# Limiting compressive stress from adatom insertion

Tensile stress and tensile strain are positive, so a compressive film has $\sigma<0$. Stress and elastic energy density refer to the stress-free dimensions of the crystal. The symbol $\mu_0$ is the free energy per atom of the stress-free crystal, $\Omega$ is its atomic volume, and $k$ is Boltzmann's constant. The film is an array of identical columnar grains on a rigid substrate. Its top surface carries no traction, and its elasticity is linear.

## Problem 1. Stiffness of a clamped grain

A cubic crystal has its (111) planes parallel to the substrate and carries the same strain $\varepsilon$ in every in-plane direction. Find the in-plane stress $\sigma=M\varepsilon$ and the elastic energy density.

### Solution

Let $\mathbf n=(1,1,1)/\sqrt3$ be the film normal and $\varepsilon_n$ the strain along it. With $d=\varepsilon_n-\varepsilon$ the strain tensor in the cube axes is

$$
E_{ij}=\varepsilon\,\delta_{ij}+d\,n_in_j=\varepsilon\,\delta_{ij}+\frac d3 .
$$

Each diagonal element is $\varepsilon+d/3$ and each off-diagonal element is $d/3$. The cubic form of Hooke's law then gives equal diagonal stresses $p$ and equal off-diagonal stresses $q$:

$$
p=(C_{11}+2C_{12})\left(\varepsilon+\frac d3\right),\qquad q=\frac{2C_{44}\,d}{3}.
$$

A matrix of this form has the eigenvalue $p+2q$ along $\mathbf n$ and the eigenvalue $p-q$ for every direction perpendicular to $\mathbf n$. The free surface requires $p+2q=0$, which fixes

$$
d=-\frac{3(C_{11}+2C_{12})}{C_{11}+2C_{12}+4C_{44}}\,\varepsilon .
$$

The in-plane stress is $\sigma=p-q=-3q=-2C_{44}d$, so

$$
\sigma=M\varepsilon,\qquad M=\frac{6C_{44}(C_{11}+2C_{12})}{C_{11}+2C_{12}+4C_{44}} .
$$

Two in-plane directions do work and the normal direction does none. The energy density is therefore $\tfrac12(2\sigma\varepsilon)=M\varepsilon^2$.

## Problem 2. Chemical potential of an atom in the boundary

A grain has height $h$ and a square footprint of side $L$, which the substrate and the neighbouring grains hold fixed. It is free of stress at first. Then $N$ atoms enter the grain boundary and join the side faces of the grain on crystal sites, spread evenly over its height. The boundary keeps its area and its energy per area. Find the chemical potential $\mu_{gb}$ of an inserted atom as a function of the stress.

### Solution

If the grain were released, its side would be $sL$ with

$$
s^2=1+\frac{N\Omega}{hL^2},
$$

because the added volume $N\Omega$ widens the grain at constant stress-free height. Clamping brings the side back from $sL$ to $L$. The elastic strain and the stress are

$$
\varepsilon=\frac1s-1,\qquad \sigma=M\left(\frac1s-1\right).
$$

Insertion gives $s>1$ and hence compression. The elastic energy is the density $M\varepsilon^2$ times the stress-free volume $hL^2s^2$:

$$
U=M\left(\frac1s-1\right)^2hL^2s^2=MhL^2(s-1)^2 .
$$

From the definition of $s$ follows $ds/dN=\Omega/(2shL^2)$, so that

$$
\frac{dU}{dN}=2MhL^2(s-1)\frac{\Omega}{2shL^2}=M\Omega\left(1-\frac1s\right)=-\sigma\Omega .
$$

Each inserted atom also contributes the free energy $\mu_0$ of a crystal atom. The result is

$$
\mu_{gb}=\mu_0-\sigma\Omega .
$$

Compression raises the chemical potential in the boundary, and tension lowers it.

An atom that joins the crystal at the top surface, at fixed $s$, adds the stress-free volume $\Omega$ with energy density $M\varepsilon^2$. Its elastic energy is $M\varepsilon^2\Omega=\sigma^2\Omega/M$. Relative to the insertion term $|\sigma|\Omega$ this is the ratio $|\sigma|/M$, which Problem 7 evaluates.

## Problem 3. Exchange equilibrium

Adatoms on the surface have the chemical potential $\mu_s=\mu_0+\Delta\mu$, held fixed by the growth conditions. They can enter and leave the boundary. Find the stress at which the exchange is in equilibrium, show that it is stable, and find the number of atoms inserted.

### Solution

Moving $N$ atoms from the adatom reservoir into the boundary changes the free energy by

$$
\Phi(N)=U(N)+N\mu_0-N\mu_s=U(N)-N\Delta\mu .
$$

The condition $d\Phi/dN=0$ with the derivative from Problem 2 reads $-\sigma\Omega=\Delta\mu$. The limiting stress is

$$
\boxed{\sigma_C=-\frac{\Delta\mu}{\Omega}}
$$

A second differentiation gives

$$
\frac{d^2\Phi}{dN^2}=\frac{M\Omega^2}{2s^3hL^2}>0,
$$

so the stationary point is a minimum. For a stress less compressive than $\sigma_C$, $\Phi$ falls when an atom enters; for a stress more compressive than $\sigma_C$, it falls when an atom leaves.

At the minimum $1-1/s=\Delta\mu/(M\Omega)$, which has a solution for $\Delta\mu<M\Omega$. The inserted number is

$$
N_C=\frac{hL^2}{\Omega}\left[\left(1-\frac{\Delta\mu}{M\Omega}\right)^{-2}-1\right].
$$

At given $\Delta\mu$ the modulus cancels from the limiting stress. It determines how many atoms must enter before that stress is reached.

## Problem 4. Supersaturated adatom gas

Adatoms occupy $N_s$ equivalent surface sites, at most one per site, without further interaction. Each adds the free energy $g$ apart from the entropy of arrangement. The density $n_{eq}$ is the one in equilibrium with the stress-free crystal, and $S=n/n_{eq}$ is the supersaturation ratio. Find $\Delta\mu$ and its dilute limit.

### Solution

With $N_a$ adatoms there are $W=\binom{N_s}{N_a}$ arrangements, and the free energy is $N_ag-kT\ln W$. One more adatom changes it by

$$
g-kT\ln\frac{\binom{N_s}{N_a+1}}{\binom{N_s}{N_a}}=g+kT\ln\frac{N_a+1}{N_s-N_a}.
$$

For large $N_a$ and $N_s$ at fixed coverage $\theta=N_a/N_s$ this becomes

$$
\mu_s=g+kT\ln\frac{\theta}{1-\theta}.
$$

Equilibrium with the stress-free crystal means $\mu_s=\mu_0$ at $\theta=\theta_{eq}$. Subtracting the two expressions removes $g$. With $\theta=S\theta_{eq}$,

$$
\Delta\mu=kT\left[\ln S+\ln\frac{1-\theta_{eq}}{1-S\theta_{eq}}\right].
$$

The second logarithm equals $(S-1)\theta_{eq}$ to first order in $\theta_{eq}$ and vanishes for $\theta_{eq}\to0$ at fixed $S$. The ideal dilute gas therefore has $\Delta\mu=kT\ln S$, and Problem 3 gives

$$
\boxed{\sigma_C=-\frac{kT}{\Omega}\ln S}
$$

Here $S$ is the ratio at the place of exchange, where the boundary meets the surface. For $S>1$ the limit is compressive, for $S=1$ it is zero, and for $S<1$ it is tensile.

## Problem 5. Supersaturation maintained by evaporation

A straight boundary meets the surface along $x=0$. On each side a step runs parallel to it at distance $\ell$. Vapour delivers $F$ atoms per area and time. The adatoms diffuse with coefficient $D$, do not re-evaporate, and form no islands. The steps hold the density $n_{eq}$, which leaves out the elastic energy $\sigma^2\Omega/M$ of Problem 2. From each side, $j$ atoms per length and time enter the boundary. Find the steady supersaturation at the boundary.

### Solution

On the side $0<x<\ell$ the steady density obeys

$$
Dn''+F=0,\qquad Dn'(0)=j,\qquad n(\ell)=n_{eq}.
$$

The middle condition states that the diffusion current towards the boundary equals the current entering it. Integrating twice and fitting both conditions gives

$$
n(x)=n_{eq}+\frac{F(\ell^2-x^2)}{2D}-\frac{j(\ell-x)}{D}.
$$

At the boundary the ratio is

$$
S_b=\frac{n(0)}{n_{eq}}=S-\frac{j\ell}{Dn_{eq}},\qquad S=1+\frac{F\ell^2}{2Dn_{eq}} .
$$

Insertion lowers the supersaturation that drives it. In exchange equilibrium the net current $j$ is zero, so the ratio that belongs in the limiting stress is $S$. A film that grows at the rate $R$ without voids receives $F=R/\Omega$. Hence

$$
\sigma_C=-\frac{kT}{\Omega}\ln\left(1+\frac{R\ell^2}{2\Omega Dn_{eq}}\right).
$$

Let $z=R\ell^2/(2\Omega Dn_{eq})$. For $z\to0$ the stress is proportional to the growth rate, $\sigma_C\to-(kT/\Omega)z$. At any $z$,

$$
\frac{d\sigma_C}{d\ln R}=-\frac{kT}{\Omega}\,\frac{z}{1+z},
$$

whose magnitude stays below $kT/\Omega$ and approaches it for $z\to\infty$.

## Problem 6. Approach to the limit

The grain of Problem 2 starts without stress and exchanges atoms along its perimeter $4L$, whose corners are treated like straight segments. Atoms enter at the rate $rS_b$ and leave at the rate $r\,e^{-\sigma\Omega/kT}$ per grain. The height $h$ is fixed, $N\Omega\ll hL^2$, and the adatom density follows the current in steady state. Find $\sigma(t)$.

### Solution

The ratio of the two rates is $S_b\,e^{\sigma\Omega/kT}=e^{(\mu_s-\mu_{gb})/kT}$, with $\mu_s$ taken at the boundary. The rates thus obey detailed balance with the chemical potentials of Problems 2 and 4.

Set $y=-\sigma\Omega/kT$. The current from one side is $j=\dot N/(4L)$, and Problem 5 gives

$$
\dot N=r\left(S-\frac{\ell\,\dot N}{4LDn_{eq}}-e^y\right)
\quad\Rightarrow\quad
\dot N=\frac{r(S-e^y)}{1+\beta},\qquad \beta=\frac{r\ell}{4LDn_{eq}} .
$$

To first order in $N\Omega/(hL^2)$ the stress of Problem 2 is $\sigma=-M\Omega N/(2hL^2)$. Consequently

$$
\dot y=\frac{S-e^y}{\tau},\qquad \tau=\frac{2hL^2kT(1+\beta)}{M\Omega^2r}.
$$

The substitution $u=e^{-y}$ turns this into the linear equation $\dot u=(1-Su)/\tau$ with $u(0)=1$. Its solution yields

$$
\sigma(t)=\frac{kT}{\Omega}\ln\left[\frac1S+\left(1-\frac1S\right)e^{-St/\tau}\right].
$$

For $t\to\infty$ the bracket tends to $1/S$, and the stress tends to $-(kT/\Omega)\ln S$. For $S>1$ the bracket falls monotonically from 1, so the compression grows towards the limit without crossing it. The exchange rate $r$ affects the time and leaves the limit unchanged.

Setting the bracket equal to $S^{-f}$ gives the time at which the fraction $f$ of the limiting stress is reached:

$$
t_f=\frac{\tau}{S}\ln\frac{1-1/S}{S^{-f}-1/S}.
$$

## Problem 7. Copper evaporation at 350 K

A model copper film with (111) planes parallel to the substrate grows by evaporation at 350 K and 0.1 nm/s. Its grains have $L=$ 50 nm and $h=$ 10 nm. The model uses these assumed parameters:

- atomic volume $\Omega=$ 0.012 nm³
- distance from boundary to step $\ell=$ 10 nm
- product $Dn_{eq}=$ 1000 s⁻¹
- exchange rate $r=$ 10000 s⁻¹ per grain

The elastic constants are the compiled room-temperature values for copper listed by D. N. Blaschke, $C_{11}=$ 168.3 GPa, $C_{12}=$ 121.2 GPa and $C_{44}=$ 75.7 GPa, and the model keeps them at the growth temperature. Find the limiting stress, the number of inserted atoms, the time to reach 19/20 of the limit, and the effect of the growth rate.

### Solution

**Limiting stress.** The arriving flux is $F=R/\Omega=$ 8.33 nm⁻² s⁻¹. Problem 5 gives the supersaturation

$$
S=1+\frac{F\ell^2}{2Dn_{eq}},
$$

which equals 1.42. The adatoms exceed the stress-free crystal in chemical potential by $\Delta\mu=kT\ln S=$ 10.5 meV. The stress scale is $kT/\Omega=$ 403 MPa, and multiplication by $-\ln S$ gives

**$\sigma_C=$ −140 MPa.**

The negative sign denotes compression.

**Inserted atoms.** Problem 1 gives $M=$ 261 GPa. The elastic strain at the limit is $\sigma_C/M=$ −5.36 × 10⁻⁴. The formula of Problem 3 yields $N_C=$ 2240 atoms per grain, compared with $hL^2/\Omega=$ 2.08 × 10⁶ atoms in the stress-free grain.

**Time.** The supply parameter is $\beta=$ 0.500, and the time constant is $\tau=$ 0.963 s. With $f=19/20$ the time is $t_f=$ 2.15 s. During this time the film thickens by 0.215 nm, less than $h/20$, so the height changes by less than that fraction while the stress builds up.

**Growth rate.** With all other parameters unchanged, the formula of Problem 5 gives:

| $R$ (nm/s) | $S$ | $\sigma_C$ (MPa) |
|---|---|---|
| 0.01 | 1.04 | −16.4 |
| 0.1 | 1.42 | −140 |
| 1 | 5.17 | −661 |

The first tenfold increase in rate multiplies the stress by 8.53, and the second multiplies it by 4.71. Both factors are below ten because the logarithm is concave in $R$.

The limiting compression nearly follows the proportional law at low growth rates and falls further and further below it as the rate rises. Plotted are $|\sigma_C|$ and its low-rate limit $(kT/\Omega)z$ from Problem 5 against $R$, with $T=$ 350 K, $\Omega=$ 0.012 nm³, $\ell=$ 10 nm and $Dn_{eq}=$ 1000 s⁻¹ held fixed. At the marked rate of 0.240 nm/s, where $z=1$, the full result is 0.693 times the proportional one.

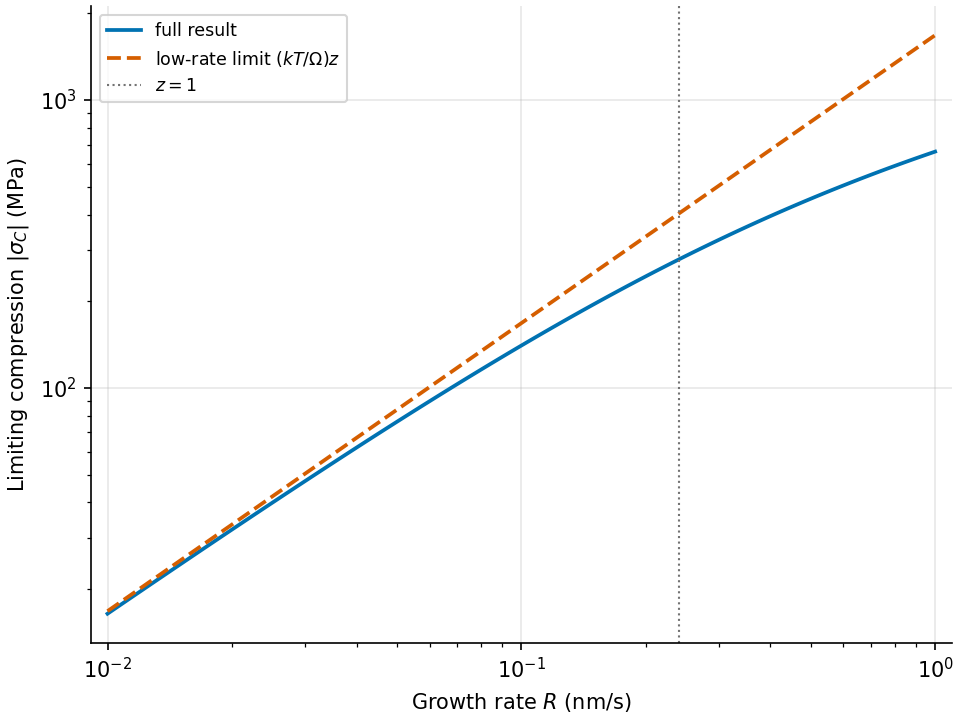

In all three rows $|\sigma_C|/M$ is below 1/200. By Problem 2 this ratio measures the elastic energy of a surface crystal atom against the insertion term $|\sigma_C|\Omega$. The stresses in the table belong to the model with its assumed $\Omega$, $\ell$ and $Dn_{eq}$.